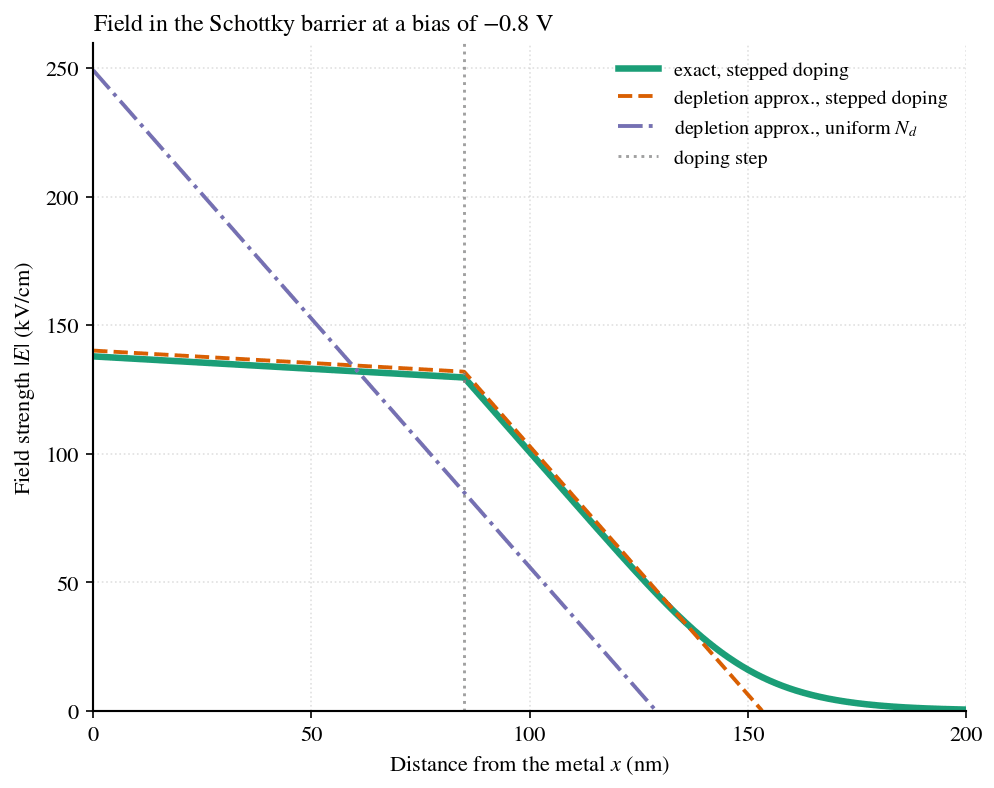

How much of the voltage in this metal–semiconductor contact falls across the thin layer left of the dotted line? No curve shows it, but areas do: field times distance is voltage, and 100 kV/cm means 0.01 volts per nanometre.

Start with the teal curve, calculated for a model material resembling cadmium telluride at 400 K. Left of the dotted line it is nearly flat. Read its height midway, multiply by the layer's width, and you get about 1.1 volts.

For the total, use the blue line. It describes the same contact with the layer doped as heavily as the rest, in a simplified picture where the electron-free region ends sharply. The total voltage is the same, so the areas under blue and teal must match. Half the blue triangle's height times its base gives about 1.6 volts: the applied 0.8 plus roughly as much that the contact supplies itself.

So the layer takes some 70% of the voltage. Now compare how far the teal curve drops within it with its full height at the metal. That ratio is the layer's share of the positive charge: only about 6%. The charge deeper in sustains the field; the layer gives it distance over which to build up voltage.

Run time: the run behind this took 0.09 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
